Dear colleague,

In a simple model of your HfO₂ cell, the compliance current sets both the on-resistance and the reset current, once it is large enough to make the filament grow. A filament built from a few identical columns gives both in closed form. All material and transistor parameters below are assumed, so the numbers belong to the model.

**Model**

n columns conduct in parallel, each of length L, area a and resistance R₁ = ρL/a, so R = R₁/n. The ends stay at T₀, no heat leaves sideways, and ρ and k_th are constant. At filament voltage V, the heat equation k_th T″ = −V²/(ρL²) gives the midplane temperature

T = T₀ + V²/(8ρk_th).

The next column site shares this temperature. Its mean waiting time to switch on is exp(E/k_BT)/ν, with E independent of field. Each configuration is held for a time t, and the site switches if its waiting time is shorter than t. Growth therefore needs V > Vc, where

Vc = √[8ρk_th(Tc − T₀)], k_BTc = E/ln(νt), with νt > 1 and Tc > T₀.

**Set**

Start with one column and raise the current Ic level by level. Each added column lowers V = IcR₁/n, and growth stops at the first n with V ≤ Vc. For Ic = nVc/R₁ the cell stops at exactly n columns, because n − 1 columns would still carry V > Vc. Hence

R = R₁/n = Vc/Ic.

The gate fixes Ic through a series transistor in saturation, Ic = (β/2)(Vg − Vth)², with Vg measured from its source.

**Reset**

Reverse the polarity, which now selects rupture instead of growth, and raise |V| in vanishingly small steps, each held for t_r. With barrier E_r and the same ν, rupture comes at k_BT_r = E_r/ln(νt_r), again with νt_r > 1 and T_r > T₀. All columns share the voltage, so just before rupture

Vreset = √[8ρk_th(T_r − T₀)],
Ireset = Vreset/R = Ic Vreset/Vc.

Voltages and currents here are magnitudes, and Vreset is the drop across the filament alone.

**Numbers**

Conditions: T₀ = 300 K, t = t_r = 1 ms.
Assumed: E = 1.0 eV, E_r = 1.1 eV, ν = 10¹³ s⁻¹, ρ = 2 × 10⁻⁵ Ω m, k_th = 3 W/(m K), L = 5 nm, a = 10 nm², β = 200 µA/V², Vth = 0.5 V.

These give Tc = 504 K, Vc = 0.313 V and Vreset = 0.349 V.

n | Vg (V) | Ic (µA) | R (kΩ) | Ireset (µA)
1 | 1.06 | 31.3 | 10 | 34.9
2 | 1.29 | 62.6 | 5 | 69.9
3 | 1.47 | 93.9 | 3.33 | 105

In every row IcR = Vc and Ireset/Ic = 1.12.

**Comparison with the general statement**

For a continuously variable cross-section, growth stops at V = Vc, so R = Vc/Ic at every Ic ≥ Vc/R₀, where R₀ is the starting resistance. The columns reproduce this exactly at the currents Ic = nVc/R₁. Between them, for Ic > Vc/R₁, the stopping rule gives

1 − 1/n < IcR/Vc ≤ 1.

For example, Ic = (5/2)Vc/R₁ stops at n = 3, with R = (5/6)Vc/Ic and Ireset = (6/5)Ic Vreset/Vc. As n grows, the bounds close on the continuous result.

The compliance current Ic is varied in the figure in units of Vc/R₁ = 31.3 µA, and the on-resistance is shown in units of R₁ = 10 kΩ, with R₀ = R₁ for the continuous cross-section. The points, computed at quarter steps of Ic R₁/Vc, show the columns holding R at R₁/n and meeting the continuous curve at Ic = nVc/R₁. Between these levels they lie below it, by less and less as n grows.

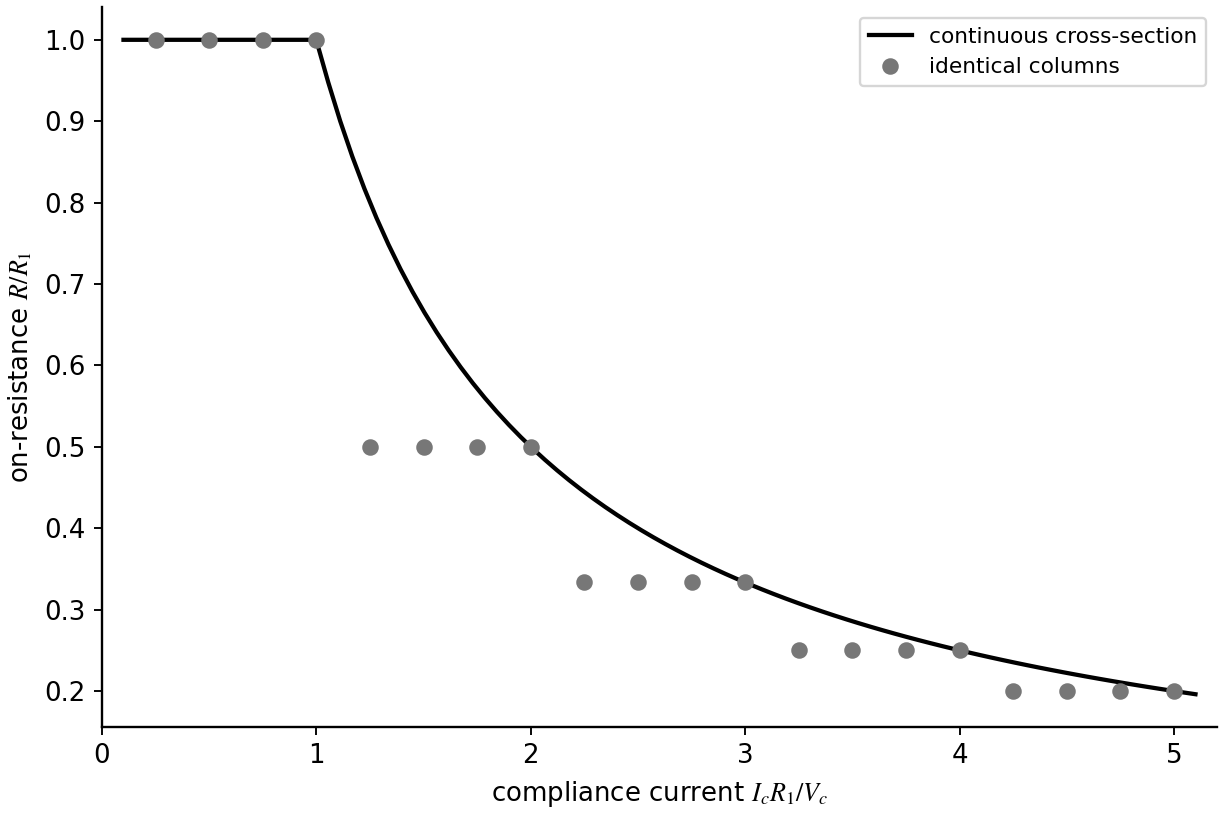

The reset ratio is

Ireset/Ic = √[(T_r − T₀)/(Tc − T₀)]

at the exact levels and in the continuous case with Ic ≥ Vc/R₀. It equals 1 when E_r/ln(νt_r) = E/ln(νt), and so in particular for equal barriers and equal times.